# Thermal mismatch stress in a cooled oxide: limits and scaling

Equal oxide films of thickness $t$ cover both faces of a wafer of thickness $H$. All layers are stress-free at $T_g$, then cool by $\Delta T=T_g-T$. Tension is positive.

Premises: linear elasticity, isotropic in the plane, with temperature-independent elastic constants; constant expansivities with $|\alpha\Delta T|\ll1$; bonded layers without flow; a region far from the edges. The symmetry prevents bending.

## Count the groups

**Predict:** how many dimensionless groups link $\sigma,E_{ox},\nu_{ox},\alpha_{ox},\alpha_s,\Delta T,t,H$ and the wafer's biaxial modulus $M_s$?

Nine quantities with three independent dimensions (stress, length, temperature) give six groups:

$$\frac{\sigma}{E_{ox}}=\Phi\!\left(\nu_{ox},\,\alpha_{ox}\Delta T,\,\alpha_s\Delta T,\,\frac tH,\,\frac{M_s}{E_{ox}}\right).$$

## Find the function

The outer faces are free, so the normal stress vanishes. Equal in-plane stresses then give an elastic strain $\sigma(1-\nu_{ox})/E_{ox}$, hence a biaxial modulus $M=E_{ox}/(1-\nu_{ox})$.

Let $e$ be the common in-plane strain measured from the state at $T_g$. Free contraction would give $-\alpha\Delta T$, so

$$\sigma=M(e+\alpha_{ox}\Delta T),\qquad \sigma_s=M_s(e+\alpha_s\Delta T).$$

**Predict:** which condition fixes $e$?

Zero net in-plane force: $2t\sigma+H\sigma_s=0$. Eliminating $e$ gives

$$\sigma=\frac{M(\alpha_{ox}-\alpha_s)\Delta T}{1+r},\qquad r=\frac{2Mt}{M_sH}.$$

For $r\to0$ this becomes the thick-substrate result

$$\sigma_0=\frac{E_{ox}}{1-\nu_{ox}}(\alpha_{ox}-\alpha_s)(T_g-T).$$

## Explore the limits

**Predict:** how does $\sigma$ scale with $t$ when the oxide dominates?

- **Small $r$:** $\sigma\simeq\sigma_0(1-r)$, independent of $t$ at leading order.
- **Large $r$:** $\sigma\simeq\dfrac{M_sH(\alpha_{ox}-\alpha_s)\Delta T}{2t}\left(1-\dfrac1r\right)$, so $\sigma\propto H/t$.
- **Crossover:** $r=1$, or $t_*=M_sH/(2M)$, where $\sigma=\sigma_0/2$.

Raising $M$ alone therefore takes $\sigma$ from linear growth to saturation; so does raising $M_s$ alone.

How does the stress pass from one limit to the other as $r$ grows? The plot shows $\sigma/\sigma_0=1/(1+r)$ on logarithmic axes, with the leading-order limits 1 for $r<1$ and $1/r$ for $r>1$; the ratio depends on no other parameter. The full result bends smoothly from the plateau to the falling line and departs most from the limits where they meet, at $r=1$, with half the stress they give.

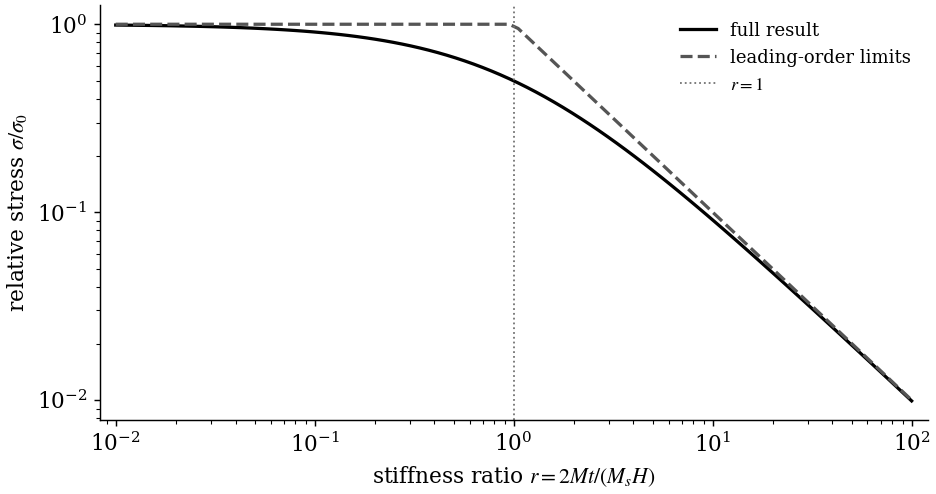

The other parameters act as follows for $r\to0$:

| Parameter | One end | Other end | Crossover |
|---|---|---|---|
| $\nu_{ox}$, from 0 to 1/2 | $\sigma_0/\sigma_E\simeq1+\nu_{ox}$ | $\sigma_0/\sigma_E\simeq2(1-2\delta)$, $\delta=\frac12-\nu_{ox}$ | first-order forms meet at $\nu_{ox}=1/3$ |
| $q=\alpha_{ox}/\alpha_s$, both positive | $-M\alpha_s\Delta T(1-q)$ | $M\alpha_{ox}\Delta T(1-1/q)$ | sign change at $q=1$ |
| $\Delta T$ | linear | linear | sign change at $\Delta T=0$ |

Here $\sigma_E=E_{ox}(\alpha_{ox}-\alpha_s)\Delta T$. 

## Put in numbers

Take a model oxide on a model carbide wafer, with $t=$ 50 nm, cooled from 1250 °C to 25 °C. The assumed parameters are:

| Quantity | Assumed value |
|---|---|
| $E_{ox}$ | 70 GPa |
| $\nu_{ox}$ | 0.17 |
| $\alpha_{ox}$ | 5.0 × 10⁻⁷ K⁻¹ |
| $\alpha_s$ | 4.5 × 10⁻⁶ K⁻¹ |
| $M_s$ | 550 GPa |
| $H$ | 0.35 mm |

**Predict:** is the oxide in tension or compression?

The wafer contracts more and compresses the oxide: $\sigma_0=$ −413 MPa. The finite wafer thickness gives $r=$ 4.38 × 10⁻⁵ and changes the stress by 18.1 kPa towards tension. The crossover thickness is $t_*=$ 1.14 mm, so the chosen film lies on the thin side. These values belong to the model.